\section*{Question}

A Berkovich pyramid is held at constant load $P$ in a tin dendrite of a SAC305 solder joint. The dendrite is modelled as a homogeneous half-space that creeps according to
\begin{equation}
\frac{1}{h}\frac{dh}{dt}=C H^{n},\qquad H=\frac{P}{c\,h^{2}},
\label{eq:law}
\end{equation}
where $h$ is the depth below the original surface, $H$ the hardness and $c h^2$ the projected contact area. Elastic strain is omitted, and the contact edge stays level with the original surface. The hold starts at $t=0$ with depth $h_0$. The creep coefficient is
\begin{equation}
C=\frac{\dot\varepsilon_r}{H_r^{\,n}}\exp\!\left[-\frac{Q}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{eq:C}
\end{equation}
and $n$ does not depend on temperature.

\textbf{Reference hold.} $P=5$ mN, $h_0=1000$ nm, $t=600$ s, $T=T_0=298$ K. The angle between the pyramid axis and each face is $\theta=65.27^\circ$.

\textbf{Assumed model parameters.} $n=6$, $\dot\varepsilon_r=0.01$ s$^{-1}$, $H_r=200$ MPa, $Q=0.6$ eV.

One condition is changed at a time, and the others keep their reference values:
\begin{itemize}
\item[(a)] the load is 10 mN, applied at the same starting depth;
\item[(b)] the temperature is 348 K;
\item[(c)] the hold lasts 6000 s;
\item[(d)] the starting depth is 1100 nm.
\end{itemize}
Predict the sign and size of the change in final depth, first by reasoning and then by calculation.

\section*{Solution}

\subsection*{The depth--time law}

Inserting $H$ into the creep law and separating the variables gives
\begin{equation}
h^{2n-1}\,dh=C\left(\frac{P}{c}\right)^{n}dt .
\end{equation}
Integration from $h_0$ at constant $P$ and $C$, with $n>0$, gives
\begin{equation}
h^{2n}=h_0^{2n}+2nC\left(\frac{P}{c}\right)^{n}t .
\label{eq:depth}
\end{equation}
With $H_0=P/(c h_0^2)$ this becomes
\begin{equation}
h=h_0\left(1+\frac{t}{\tau}\right)^{1/(2n)},\qquad
\tau=\frac{1}{2nC H_0^{\,n}} .
\label{eq:tau}
\end{equation}
For $t\gg\tau$ it follows that $h\propto t^{1/(2n)}$.

\subsection*{Prediction by reasoning}

\textbf{Changes (a) to (c).} Each one leaves $h_0$ alone and multiplies $t/\tau$ by a factor $k>1$. The final depth therefore increases, in the ratio
\begin{equation}
\frac{h'}{h}=\left(\frac{1+k\,t/\tau}{1+t/\tau}\right)^{1/(2n)} .
\label{eq:ratio}
\end{equation}
Because $k\,t/\tau<1+k\,t/\tau<k(1+t/\tau)$, the ratio is bracketed:
\begin{equation}
k^{1/(2n)}\left(1+\frac{\tau}{t}\right)^{-1/(2n)}<\frac{h'}{h}<k^{1/(2n)} .
\label{eq:bracket}
\end{equation}
When $t\gg\tau$ the two bounds approach each other, and $k^{1/(2n)}$ is the predicted size.

\begin{itemize}
\item[(a)] The creep rate at a given depth scales as $P^n$, so $k=(P'/P)^n$. The root removes $n$, and the predicted ratio is $\sqrt{P'/P}=\sqrt2$.
\item[(b)] Heating raises $C$, so
\begin{equation}
k=\exp\!\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T'}\right)\right].
\end{equation}
The depth responds as if the activation energy were $Q/(2n)$.
\item[(c)] Here $k=t'/t$. The pyramid keeps sinking, but its growing contact area lowers $H$ and slows it.
\end{itemize}

\textbf{Change (d).} A deeper start means a lower initial hardness and slower creep, so the reference indent catches up. It cannot overtake: by the depth--time law, the difference of the two values of $h^{2n}$ stays constant and positive. The final depth increases, but by less than the starting depth did. Differentiating the law at fixed $t$ gives
\begin{equation}
\frac{\partial h}{\partial h_0}=\left(\frac{h_0}{h}\right)^{2n-1}<1 .
\label{eq:memory}
\end{equation}
This derivative grows with $h_0$. The final gap therefore lies between the initial gap times $(h_0/h)^{2n-1}$ and the initial gap times $(h_0'/h')^{2n-1}$.

\subsection*{Calculation}

At depth $h$ the pyramid's cross-section is an equilateral triangle of inradius $h\tan\theta$. Its area gives
\begin{equation}
c=3\sqrt3\,\tan^2\theta=24.5 .
\end{equation}
The reference hold then has $H_0=204$ MPa, $\tau=7.37$ s and $t/\tau=81.4$. Its final depth is $h=1444.3$ nm. The lower bound in the bracket lies 0.10\,\% below the upper one.

\begin{center}
\begin{tabular}{lcccc}
Change & $k$ & $k^{1/(2n)}$ & $h'/h$ & $h'$ (nm)\\
\hline
(a) load & 64 & 1.4142 & 1.4128 & 2040.5\\
(b) temperature & 28.7 & 1.3228 & 1.3215 & 1908.6\\
(c) time & 10 & 1.2115 & 1.2104 & 1748.2\\
\end{tabular}
\end{center}

For (d), the law with the new starting depth reads
\begin{equation}
h'=h_0\left[\left(\frac{h_0'}{h_0}\right)^{2n}+\frac{t}{\tau}\right]^{1/(2n)}=1447.4\ \text{nm},
\end{equation}
where $\tau$ is the reference value. The initial gap of 100 nm has shrunk to 3.1 nm, between the bounds of 1.8 nm and 4.9 nm.

Compared with the reference hold, the holds at 10 mN and at 348 K run deeper throughout, while the one started at 1100 nm gradually loses its lead, as the plot of depth against hold time shows. Each of these curves changes one condition and keeps the others at 5 mN, 298 K and 1000 nm, with $n=6$ and the other model parameters unchanged. The vertical lines mark 600 s and 6000 s, and the rise of the reference curve between them is the effect of change (c).

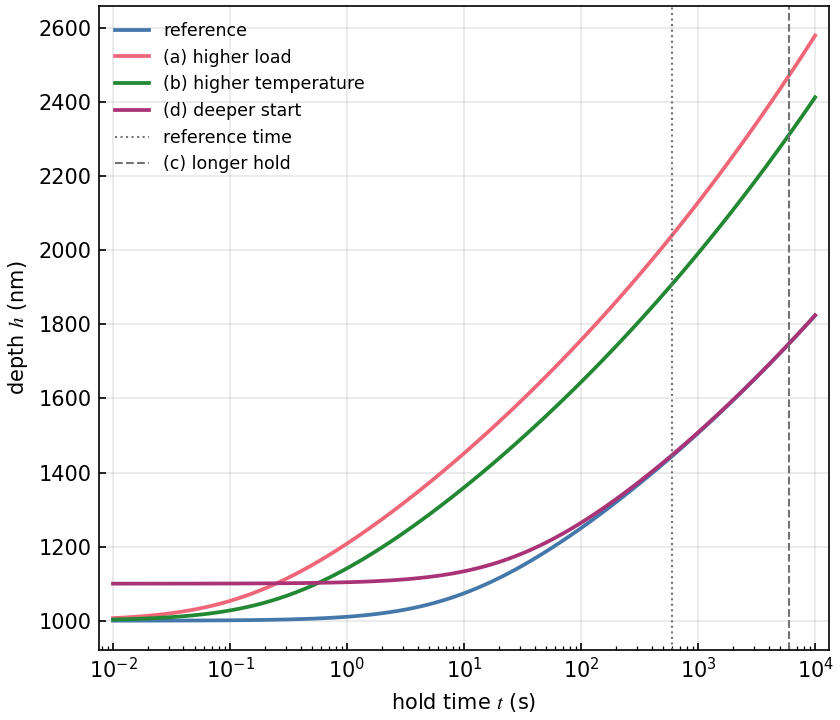

\subsection*{Answer}

All four changes deepen the final indent of the model dendrite:
\begin{itemize}
\item[(a)] by 41.3\,\%;
\item[(b)] by 32.2\,\%;
\item[(c)] by 21.0\,\%;
\item[(d)] by 0.21\,\%.
\end{itemize}